# Notes on the missing bridge function in the HNC chemical potential

The closed HNC formula rests on setting the bridge function $B_{ij}$ to zero. I want to see where that enters, and what the first surviving bridge diagram does to CaCl$_2$ in a 2:1 primitive model.

**Conventions.** $\beta=1/k_BT$, $g=1+h$, $u_{ij}$ is the pair potential and $c_{ij}$ the direct correlation function. The ions have valences $z_+=2$, $z_-=-1$ and densities $\rho_+=n$, $\rho_-=2n$. The solvent is a dielectric continuum. I sum over species before integrating, so that neutrality cancels the Coulomb tails.

## Where the assumption enters

I couple one ion $i$ to a bulk with fixed correlations, $\lambda$ running from 0 to 1, with the core grown through finite repulsions:

$$\beta\mu_i^{ex}=\sum_j\rho_j\int_0^1 d\lambda\int d\mathbf r\, g_{ij}\,\partial_\lambda\beta u_{ij}.$$

The full closure is $\ln g=-\beta u+h-c+B$. It gives

$$g\,\partial_\lambda\beta u=-\partial_\lambda c+h\,\partial_\lambda h-h\,\partial_\lambda c+(1+h)\,\partial_\lambda B .$$

The Ornstein–Zernike relation is linear in the correlations of ion $i$, with a symmetric bulk kernel. Hence $\sum_j\rho_j\int h\,\partial_\lambda c=\tfrac12\partial_\lambda\sum_j\rho_j\int hc$, and

$$\beta\mu_i^{ex}=\sum_j\rho_j\int d\mathbf r\left[\tfrac12h^2-c-\tfrac12hc\right]+\sum_j\rho_j\int d\mathbf r\left[B+\int_0^1 d\lambda\,h\,\partial_\lambda B\right].$$

With $B=0$ the second sum vanishes and the closed formula remains.

## The first correction

At lowest order in density at fixed $h$, the bridge function is

$$B_{ij}=\tfrac12\sum_{kl}\rho_k\rho_l\int\!\!\int h_{ik}h_{il}h_{kl}h_{kj}h_{lj}.$$

It is quadratic in the correlations of ion $i$, and $\sum_j\rho_j\int h_{ij}B_{ij}$ is a symmetric cubic form in them. The $\lambda$ integral therefore closes, and the added term is $\sum_j\rho_j\int(1+\tfrac23h_{ij})B_{ij}\,d\mathbf r$.

That is not yet the whole shift, because $h$ and $c$ change too. To catch everything at first order I use

$$\mathcal A=\tfrac12\sum_{ij}\rho_i\rho_j\int\left[g(\beta u+\ln g)-h-\tfrac12h^2\right]d\mathbf r+\tfrac12\int\frac{d\mathbf k}{(2\pi)^3}\left[\mathrm{Tr}\,H-\ln\det(1+H)\right]-S,$$

where $H_{ij}=\sqrt{\rho_i\rho_j}\,\hat h_{ij}$ and

$$S=\frac{1}{24V}\sum\rho_i\rho_j\rho_k\rho_l\int h_{ij}h_{ik}h_{il}h_{jk}h_{jl}h_{kl},$$

integrated over all four positions. Varying $h_{ij}$ gives $\tfrac12\rho_i\rho_j(\beta u+\ln g-h+c-B)=0$, which is the closure. Since $\mathcal A$ is stationary, scaling $u$ up from zero makes it the charging free energy $\beta A^{ex}/V$. With $S=0$, its density derivative returns the closed HNC formula.

Stationarity also means that the change of $h$ does not contribute at first order in $S$. So $\Delta(\beta A^{ex}/V)=-S[h_{HNC}]$, and for the salt, $\mu_s=\mu_++2\mu_-$,

$$\beta\Delta\mu_s=-\frac{dS}{dn}.$$

## Size in the calcium chloride model

I evaluate $S$ with linear screened bonds, $h_{ij}=-z_iz_jl_Be^{-\kappa r}/r$, where $l_B=e^2/(4\pi\varepsilon_0\varepsilon k_BT)$ and $\kappa^2=4\pi l_B\sum_j\rho_jz_j^2=24\pi l_Bn$. Ion diameters and contact peaks are outside this premise.

Each vertex carries three bonds, hence a factor $\sum_j\rho_jz_j^3=6n$. In a symmetric $z{:}z$ salt this factor is zero, so there the term vanishes. Here

$$S=\frac{(6n)^4l_B^6(4\pi)^3\mathcal J}{24\,\kappa^3},\qquad \beta\Delta\mu_s=-\tfrac58(\kappa l_B)^3\mathcal J .$$

$\mathcal J$ is the integral of six bonds $e^{-x}/x$ over three positions, the fourth fixed, divided by $(4\pi)^3$. Expanding the three bonds away from the fixed vertex in Legendre polynomials and ordering the radii gives, with $\nu=l+\tfrac12$,

$$\mathcal J=6\sum_{l\ge0}(2l+1)\int_0^\infty\! ds\,e^{-s}I_\nu(s)K_\nu(s)\int_0^s\! dr\,e^{-r}I_\nu^2(r)\int_s^\infty\! dt\,e^{-t}K_\nu^2(t).$$

The factor 6 counts the orderings of the radii, so term $l$ equals $(2l+1)\,\mathrm{Tr}\,(A^{-1}V)^3$, where $V=e^{-r}/r$ and $A=-d^2/dr^2+l(l+1)/r^2+1$ has the Green function $\sqrt{rs}\,I_\nu(r_<)K_\nu(r_>)$. I evaluate the trace in the basis $(a_ir)^{l+1}e^{-a_ir}$ with $a_i=(3/2)^i$, $i=0$ to 11. Up to a common factor $(2l+1)!$, the matrix elements are

$$A_{ij}=\frac{(2l+2)(a_ia_j)^{l+1}(a_ia_j+1)}{(a_i+a_j)^{2l+3}},\qquad V_{ij}=\frac{(a_ia_j)^{l+1}}{(a_i+a_j+1)^{2l+2}}.$$

Terms $l=0$ to 4 sum to $\mathcal J=$ 0.022; the last one is a fraction 0.0026 of the sum.

I take 298 K, 1 mol/m³ of salt and an assumed relative permittivity $\varepsilon=$ 80:

| Quantity | Value |
|---|---|
| $l_B$ | 0.701 nm |
| $1/\kappa$ | 5.61 nm |
| $\kappa l_B$ | 0.125 |
| $\beta\Delta\mu_s$ | −2.6 × 10⁻⁵ |

For scale, I put the same linear bonds into the closed formula. To this order $c=-\beta u+\tfrac12h^2$, so the $h^2$ terms cancel, and $-\tfrac12hc$ leaves $\beta\mu_s^{ex}=-3\kappa l_B=$ −0.375. The bridge term has the same sign and is a fraction 7.1 × 10⁻⁵ of it. In this linear-bond model, the first bridge diagram, which HNC omits, lowers the salt's chemical potential by 0.066 J/mol. The relative correction is $\tfrac{5}{24}(\kappa l_B)^2\mathcal J$, which grows in proportion to $n$.

The bridge term lies far below the closed-formula result at every salt concentration plotted, up to the 1 mol/m³ of the table. Both are computed with linear bonds at 298 K and $\varepsilon=$ 80, and shown with their signs reversed. The gap narrows towards higher concentration, because the bridge term grows as $n^{3/2}$ and the closed-formula result only as $n^{1/2}$.

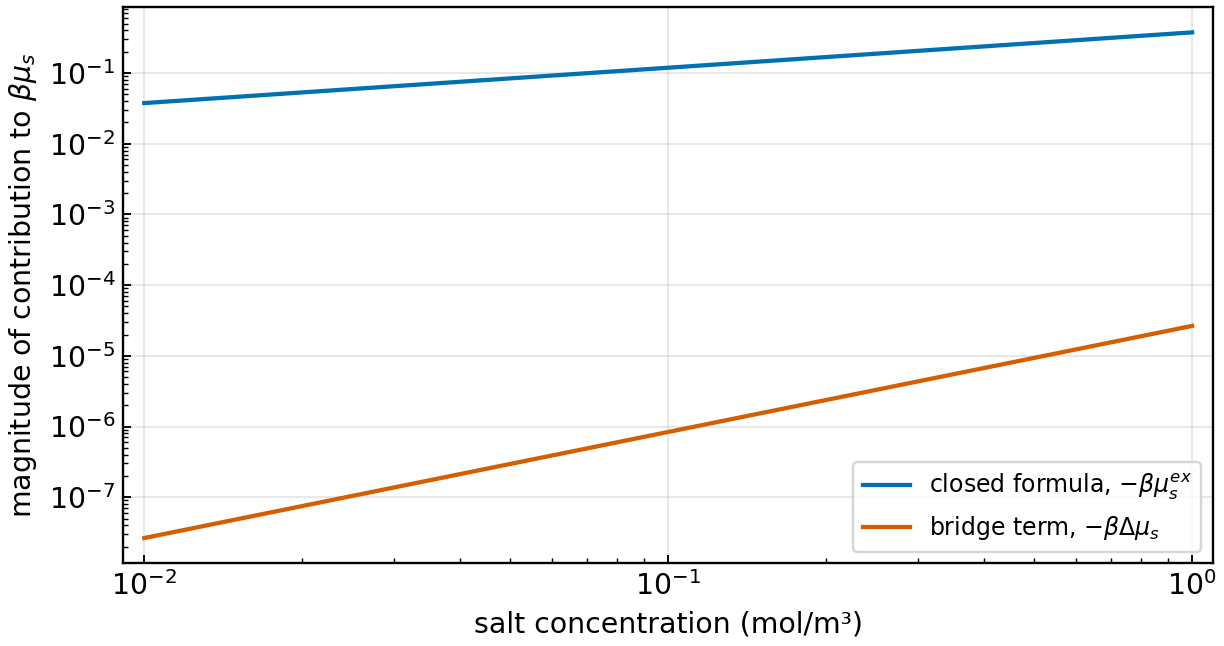

